# Gas-gap conductance: what if the gas properties vary across the gap?

For gas in slip flow between parallel walls a distance $d$ apart, the conductance per area is

$$h_0=\frac{k}{d+g_1+g_2},\qquad g_i=\beta_i\,\frac{\lambda}{\mathrm{Pr}},\qquad \beta_i=\frac{2-a_i}{a_i}\,\frac{2\gamma}{\gamma+1}.$$

Here $k$ is the gas conductivity, $\lambda$ the mean free path, $\gamma$ the heat capacity ratio and $a_i$ the thermal accommodation coefficient of wall $i$. Wall 1 is the die and wall 2 the lid. This page examines one assumption: **$k$ and $\lambda$ have the same value everywhere in the gap.** Dropping it makes the conductance depend on which wall is hotter, provided the walls accommodate differently.

## Where the assumption enters

The gas is at rest at uniform pressure $p$, and a steady flux $q$ runs from die to lid by gas conduction. Let $\theta_1$ and $\theta_2$ be the gas temperatures extrapolated to the walls. Three temperature drops add up:

- Jump at the die: $T_1-\theta_1=q\,g_1/k$.
- Conduction through the gas: $q\,d=\int_{\theta_2}^{\theta_1}k\,dT$.
- Jump at the lid: $\theta_2-T_2=q\,g_2/k$.

With constant $k$ and $\lambda$, the sum is $T_1-T_2=q(d+g_1+g_2)/k$, which gives $h_0$. The assumption is therefore used twice: to take $k$ out of the integral, and to give both jumps the same $\lambda$ and $k$.

## How the properties vary

Take $k=k_m(T/T_m)^n$ with $T_m=(T_1+T_2)/2$, and keep $\mathrm{Pr}$, $\gamma$, $c_p$ and $a_i$ constant. The subscript $m$ marks values at $T_m$.

The mean free path is defined by $\mu=\tfrac12\rho\bar v\lambda$, with viscosity $\mu$, density $\rho$ and mean molecular speed $\bar v=\sqrt{8R_sT/\pi}$, where $R_s$ is the specific gas constant. The ideal gas law $\rho=p/(R_sT)$ then gives

$$\lambda=\frac{\mu}{p}\sqrt{\frac{\pi R_sT}{2}}.$$

Since $k=\mu c_p/\mathrm{Pr}$, the viscosity cancels from the jump resistance:

$$\frac{g_i}{k}=\frac{\beta_i}{p\,c_p}\sqrt{\frac{\pi R_sT}{2}}\;\propto\;\sqrt T .$$

At fixed pressure a jump resistance grows as $\sqrt T$, whatever the exponent $n$. We evaluate it at the adjacent gas temperature $\theta_i$.

## The first correction

Let $L=d+g_1+g_2$, with $g_1$ and $g_2$ taken at $T_m$, and define

$$w_0=\frac dL,\quad w_i=\frac{g_i}{L},\quad \delta=\frac{T_1-T_2}{T_m},\quad \varphi=\frac{qL}{k_mT_m},\quad \frac{\theta_i}{T_m}=1+u_i .$$

The conductance $h=q/(T_1-T_2)$ then satisfies $h/h_0=\varphi/\delta$, with $h_0=k_m/L$. The three drops become

$$\tfrac{\delta}{2}-u_1=w_1\varphi\sqrt{1+u_1},\qquad u_2+\tfrac{\delta}{2}=w_2\varphi\sqrt{1+u_2},$$

$$w_0\varphi=\int_{u_2}^{u_1}(1+u)^n\,du .$$

**Lowest order.** Here $\varphi=\delta$, so

$$u_1=\left(\tfrac12-w_1\right)\delta,\qquad u_2=-\left(\tfrac12-w_2\right)\delta,\qquad u_1+u_2=(w_2-w_1)\delta .$$

The last relation says that the middle of the gas is cooler than $T_m$ if the larger jump sits at the hot wall.

**Next order.** The conduction integral gives $u_1-u_2=w_0\varphi\,[1-\tfrac n2(u_1+u_2)]$. Adding the three drops yields

$$\delta=\varphi\left[1+\tfrac12(w_1u_1+w_2u_2)-\tfrac n2\,w_0(u_1+u_2)\right].$$

From the lowest-order values and $w_1+w_2=1-w_0$,

$$w_1u_1+w_2u_2=(w_1-w_2)\left(w_0-\tfrac12\right)\delta .$$

Inverting the bracket to first order in $\delta$ gives the result:

$$\boxed{\frac{h}{h_0}=1+\frac{g_2-g_1}{L}\left[(n+1)\frac dL-\frac12\right]\frac{T_1-T_2}{2T_m}+O(\delta^2)}$$

Two consequences follow:

- **Equal walls have no linear term.** Exchanging $T_1$ and $T_2$ then mirrors the problem, so $h$ is even in $\delta$.
- **Unequal walls rectify.** When the bracket is positive, the gap conducts better if the hotter wall has the larger $a_i$, and hence the smaller $g_i$. Swapping the wall temperatures reverses the sign of the correction.

## Size in a die–lid gap

The gap is 2 µm wide, with the die at 380 K and the lid at 340 K, so $T_m$ = 360 K. The gas is a model of air. All its parameters, and both accommodation coefficients, are assumed values:

| Assumed parameter | Value |
|---|---|
| Conductivity $k_m$ | 0.03 W/(m K) |
| Mean free path $\lambda_m$ | 80 nm |
| Prandtl number $\mathrm{Pr}$ | 0.7 |
| Heat capacity ratio $\gamma$ | 1.4 |
| Conductivity exponent $n$ | 0.8 |
| Accommodation at die, $a_1$ | 0.9 |
| Accommodation at lid, $a_2$ | 0.7 |

The jump lengths are $g_1$ = 163 nm and $g_2$ = 248 nm. The constant-property conductance is $h_0$ = 1.24 × 10⁴ W/(m² K).

**The linear correction is +0.19 % with the die hotter.** At equal flux, this lowers the temperature difference by 0.078 K to first order.

Solving the three drop equations numerically, without expanding in $\delta$, gives these changes relative to $h_0$:

| Hotter wall | Change in $h$ |
|---|---|
| Die | 0.181 % |
| Lid | −0.206 % |

Half the difference between the two rows is 0.194 %, which isolates the part that reverses with the heat flow. Their mean, −0.012 %, is the even part that the linear formula omits.

The wall temperature difference $T_1-T_2$ is varied in the plot at fixed $T_m$ = 360 K, for the same 2 µm gap with $a_1$ = 0.9, $a_2$ = 0.7 and the other gas parameters unchanged; positive values mean a hotter die. The full solution follows the linear correction near zero and bends below it on both sides. The linear formula therefore overstates the gain with the die hotter and understates the loss with the lid hotter.

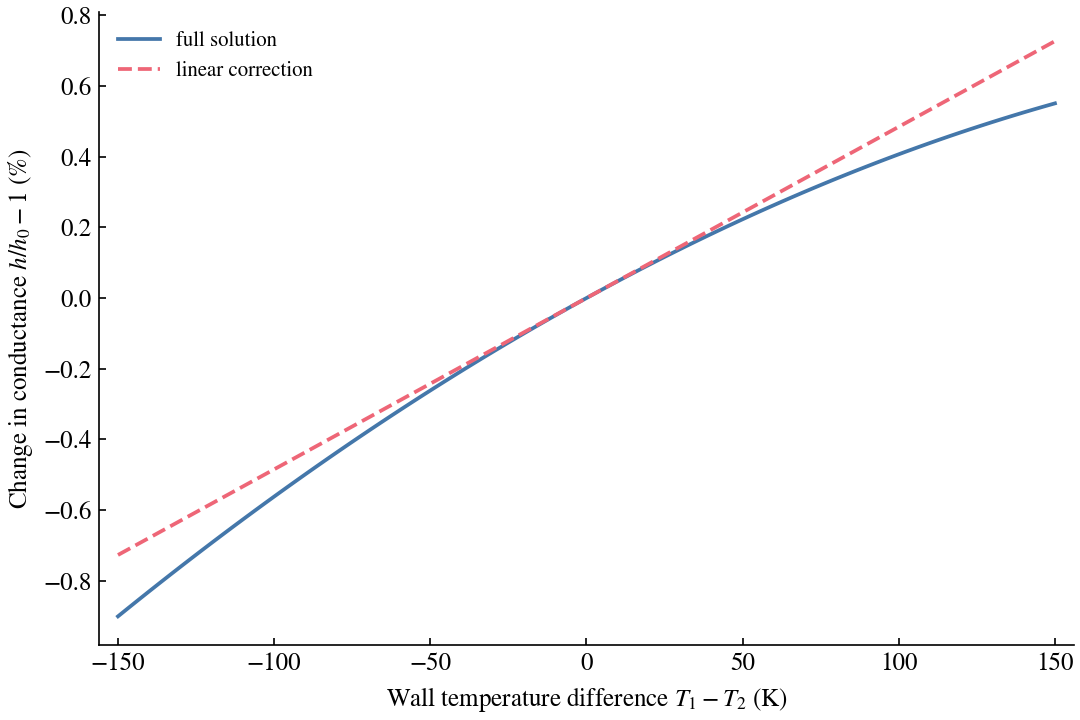

## Two choices of temperature to watch

**The reference temperature for $h_0$.** The small correction above belongs to properties taken at $T_m$. At constant pressure $g_i\propto T^{n+1/2}$, so the constant-property formula itself shifts with its reference temperature:

$$\left.\frac{d\ln h_0}{d\ln T}\right|_{T_m}=n-\left(n+\tfrac12\right)\frac{g_1+g_2}{L}.$$

Using the lid temperature instead of $T_m$ lowers $h_0$ by 3.29 % in this model, more than ten times the linear correction. Use the mean wall temperature before adding the correction.

**The temperature in the jump law.** If the jump resistance is evaluated at the wall temperature $T_i$ instead of $\theta_i$, the square bracket in the result becomes $n\,d/L+\tfrac12$. The two brackets differ by $(g_1+g_2)/L$, so the two corrections differ at second order in the jump lengths. Here the wall-temperature version gives +0.23 %.